Dear colleague,

A honeycomb lattice strained to the merging of its two Dirac points has a semi-Dirac node: the energy is quadratic in one momentum and linear in the other. Here is a worked problem on its Landau levels, solved with the Roth–Gao–Niu quantisation rule.

## Problem

A model honeycomb lattice has bond length $d$ = 0.25 nm (assumed) and nearest-neighbour hopping $J$ = 1 eV (assumed) on two of the three bonds at each site. Strain has raised the hopping on the third bond to $J'=2J$; the model keeps the bond lengths and angles of the regular honeycomb. A field $B$ = 10 T is applied perpendicular to the plane. The electron has charge $-e$, Zeeman energy is left out, the lattice Hamiltonian is replaced by its leading order at the node (the node Hamiltonian), and all densities are per spin.

1. Find the energies of the Landau levels $n=2,3,4$ above the node, where $n=0$ is the lowest level of positive energy.
2. Find how far the zero-field susceptibility shifts each of them.
3. Check the energies against a diagonalisation of the node Hamiltonian.

## Solution

### Step 1. The quantisation rule

Nearest-neighbour hopping makes the spectrum symmetric about $E=0$, so at $\mu=0$ half of the lattice states are filled at every $B$. Let $N(\mu,T,B)$ be the electron density measured from that filling. Add $\mu$ times the half-filling density to the grand potential per area and call the sum $\Omega$. Then $N=-\partial\Omega/\partial\mu$ and the magnetisation is $M=-\partial\Omega/\partial B$. At fixed $T>0$ expand

$$\Omega=\Omega_0-BM_0-\frac{B^2}{2}\chi_0-\sum_{k\ge3}\frac{B^k}{k!}R_k ,\qquad R_k=-\left.\frac{\partial^k\Omega}{\partial B^k}\right|_{B=0}.$$

With a prime for $\partial/\partial\mu$, this gives

$$N=N_0+BM_0'+\frac{B^2}{2}\chi_0'+\sum_{k\ge3}\frac{B^k}{k!}R_k' .$$

Now count levels. Each holds $eB/h$ electrons per area. The premise is that near $\mu>0$ a smooth function $x(E,B)$ passes through $x(E_n,B)=n+\tfrac12$, and that $(eB/h)\,x$ has an asymptotic power series in $B$. The number of positive levels below $E$ is then

$$\left\lfloor x+\tfrac12\right\rfloor=x+\sum_{k\ge1}\frac{(-1)^k}{\pi k}\sin(2\pi kx).$$

At $T>0$ this count is averaged over $E$ with the smooth weight $-\partial f/\partial E$, where $f$ is the Fermi function. Since $\partial x/\partial E$ grows as $1/B$, each integration by parts of a sine term yields another factor $B$, so the sines contribute to no power of $B$. The power series of $N$ is therefore that of the averaged $(eB/h)\,x$. Let $T\to0$ after the expansion in $B$: the weight contracts to $E=\mu$, and the contribution of energies away from $\mu$ vanishes. Setting $\mu=E_n$ gives

$$\boxed{\left(n+\tfrac12\right)\frac{eB}{h}=N_0(E_n)+BM_0'(E_n)+\frac{B^2}{2}\chi_0'(E_n)+\sum_{k\ge3}\frac{B^k}{k!}R_k'(E_n)}$$

as an asymptotic series. The zero-field response functions on the right fix the levels.

### Step 2. The node Hamiltonian

The Hamiltonian element between the two sublattices is

$$f(\mathbf k)=2J+2J\cos\!\left(\tfrac{\sqrt3}{2}k_xd\right)e^{3ik_yd/2}.$$

It vanishes at $\mathbf k=(0,2\pi/3d)$, and at no inequivalent point. With $\mathbf q$ measured from there, and with $q_x^2$ and $q_y$ counted as the same order,

$$f\simeq\tfrac34Jd^2q_x^2-3iJd\,q_y .$$

In terms of the kinetic momentum $\boldsymbol\pi$ this is

$$H=\frac{\pi_x^2}{2m}\sigma_x+v\pi_y\sigma_y,\qquad m=\frac{2\hbar^2}{3Jd^2},\qquad v=\frac{3Jd}{\hbar}.$$

For the model, $m$ = 0.813 $m_e$ and $v$ = 1.14 × 10⁶ m/s.

The reflection $x\to-x$ reverses $\pi_x$ and $B$ and leaves $H$ unchanged. Hence $\Omega(B)=\Omega(-B)$, so $M_0=0$ and all odd terms of the rule vanish. The first correction comes from $\chi_0$.

In the field $[\pi_x,\pi_y]=-i\hbar eB$. Write $\pi_x=p_0X$ and $\pi_y=-(\hbar eB/p_0)P$ with $[X,P]=i$, and choose $p_0^3=2mv\hbar eB$. Squaring $H$ gives

$$H^2=\varepsilon_B^2\left(P^2+X^4+2\sigma_zX\right),\qquad \varepsilon_B=\frac{p_0^2}{2m}=J\left(\frac{A_c\,eB}{\hbar}\right)^{2/3},$$

where $A_c=\tfrac{3\sqrt3}{2}d^2$ is the area of the unit cell. The term in $\sigma_z$ comes from the commutator of $\pi_x^2$ with $\pi_y$.

The two signs of $\sigma_z$ are related by $X\to-X$ and have the same eigenvalues $\lambda_0<\lambda_1<\dots$. A state with $H\psi=0$ would need a component $e^{X^3/3}$ or $e^{-X^3/3}$, and neither can be normalised. So every $\lambda_n$ is positive and gives one pair of levels, $E=\pm\varepsilon_B\sqrt{\lambda_n}$.

With $A_c$ = 0.162 nm² and $\hbar/eB$ = 65.8 nm², the energy scale is $\varepsilon_B$ = 18.3 meV.

### Step 3. $N_0$ and $\chi_0$

Both follow from the trace $K(s)=\sum_n e^{-s\lambda_n}$ at small $s$. For a smooth confining potential $V(X)$, the Wigner–Kirkwood expansion for $P^2+V$ reads

$$K(s)=\frac{1}{\sqrt{4\pi s}}\int_{-\infty}^{\infty}dX\,e^{-sV}\left(1-\frac{s^2}{12}V''+\dots\right).$$

Insert $V=X^4+2X$ and expand the factor $e^{-2sX}$. The term linear in $X$ integrates to zero. The quadratic one gives $2s^2X^2$, and the curvature $V''=12X^2$ gives $-s^2X^2$. Their sum is $+s^2X^2$, so

$$K(s)=\frac{1}{4\sqrt\pi}\left[\Gamma(\tfrac14)\,s^{-3/4}+\Gamma(\tfrac34)\,s^{3/4}+O(s^{9/4})\right].$$

If $C(\lambda)$ is the number of eigenvalues below $\lambda$, then $\int_0^\infty e^{-s\lambda}C(\lambda)\,d\lambda=K(s)/s$. The smooth part of $C$ follows from

$$\int_0^\infty e^{-s\lambda}\lambda^{r}d\lambda=\Gamma(1+r)\,s^{-1-r}\qquad(r>-1),$$

used with $r=\tfrac34$ and $r=-\tfrac34$. The sine terms of Step 1, and the levels with $\lambda$ of order one, change $K/s$ by an amount that stays bounded as $s\to0$. They cannot alter these two diverging terms. Hence the smooth count is

$$x=\alpha y+\frac{\beta}{y}+\dots,\qquad y=\lambda^{3/4}=\left(\frac{E}{\varepsilon_B}\right)^{3/2},$$

$$\alpha=\frac{\Gamma(1/4)}{4\sqrt\pi\,\Gamma(7/4)}=0.5564,\qquad \beta=\frac{\Gamma(3/4)}{4\sqrt\pi\,\Gamma(1/4)}=0.04767.$$

Multiply by $eB/h$ and use $\varepsilon_B^{3/2}=J^{3/2}A_ceB/\hbar$. The first term is independent of $B$ and the second is proportional to $B^2$, so comparison with the rule gives

$$N_0(E)=\frac{\alpha}{2\pi A_c}\left(\frac EJ\right)^{3/2},\qquad \chi_0'(E)=\frac{\beta e^2A_c}{\pi\hbar^2}\left(\frac JE\right)^{3/2}.$$

Integration over energy gives the part of the susceptibility that depends on the chemical potential,

$$\chi_0(\mu)=-\frac{2\beta e^2A_cJ}{\pi\hbar^2}\sqrt{\frac J\mu}+\text{const}.$$

This part is diamagnetic. The constant drops out of the levels because the rule contains the derivative alone.

### Step 4. The energies

Through order $B^2$ the rule has become $\alpha y+\beta/y=n+\tfrac12$, a quadratic equation for $y$. From $\Gamma(\tfrac74)=\tfrac34\Gamma(\tfrac34)$ one finds $4\alpha\beta=1/(3\pi)$. The root that tends to $(n+\tfrac12)/\alpha$ at large $n$ gives

$$\boxed{E_n=\varepsilon_B\left[\frac{n+\frac12+\sqrt{\left(n+\frac12\right)^2-\frac{1}{3\pi}}}{2\alpha}\right]^{2/3}}$$

Without the susceptibility term the energy would be $E_n^{(0)}=\varepsilon_B\left[(n+\tfrac12)/\alpha\right]^{2/3}$. Since $\beta>0$, the term lowers each level.

For $n=3$ the bracket is $y$ = 6.277, and

$$E_3=(18.258\ \text{meV})\times(6.2766)^{2/3}=62.12\ \text{meV}.$$

The densities in the rule can be checked at this energy:

- zero-field term: $N_0(E_3)$ = 8.445 × 10¹¹ cm⁻²
- susceptibility term: $\tfrac12B^2\chi_0'(E_3)$ = 1.84 × 10⁹ cm⁻²
- required sum: $\tfrac72eB/h$ = 8.463 × 10¹¹ cm⁻²

The $\mu$-dependent part of $\chi_0$ at $\mu=E_3$ is −7.31 × 10⁻⁹ A/T.

### Step 5. Check by diagonalisation

The operator $P^2+X^4+2X$ is written as a matrix in the lowest 60 eigenstates of $P^2+X^2$. In this basis $P^2+X^2$ is diagonal with entries $2i+1$, and $X$ couples neighbouring states $i$ and $i+1$ with element $\sqrt{(i+1)/2}$. The eigenvalues $\lambda_n$ of the matrix give $E_n=\varepsilon_B\sqrt{\lambda_n}$ without use of the quantisation rule.

| $n$ | $E_n^{(0)}$ (meV) | $E_n$ from the rule (meV) | shift by $\chi_0$ (meV) | $E_n$ diagonalised (meV) |
|---|---|---|---|---|
| 2 | 49.713 | 49.572 | -0.141 | 49.575 |
| 3 | 62.214 | 62.124 | -0.090 | 62.126 |
| 4 | 73.562 | 73.497 | -0.064 | 73.498 |

For all three levels the susceptibility term brings the energy closer to the diagonalised value, and the remaining relative difference is below one part in a thousand.

The energy relative to $E_n^{(0)}$ is plotted against $n$ for $J$ = 1 eV, $d$ = 0.25 nm and $B$ = 10 T, with the rule drawn as a continuous curve between the integers. The diagonalised levels from $n=2$ to $n=6$ lie close to this curve and below the zero line of $N_0$ alone. The shift shrinks as $n$ grows.

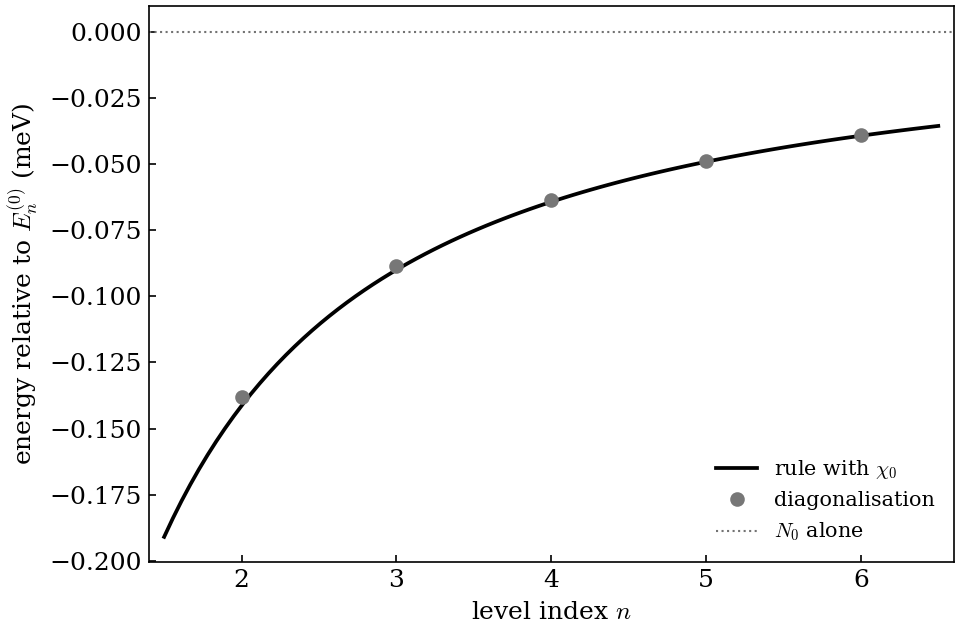

### What to look for in a field sweep

In the node model the eigenvalues $\lambda_n$ do not depend on $B$, so every level follows $E_n\propto B^{2/3}$ at any field. The susceptibility term leaves this power unchanged. It appears in the ratios of the levels at one field: the rule gives $E_4/E_2$ = 1.4826, against 1.4797 from $N_0$ alone and 1.4826 from the diagonalisation. The scale $\varepsilon_B$ cancels in these ratios, so they hold for any $J$, $d$ and $B$ within the node Hamiltonian. Within the node Hamiltonian, the common scale of the levels gives $J$ once $A_c$ and $B$ are known.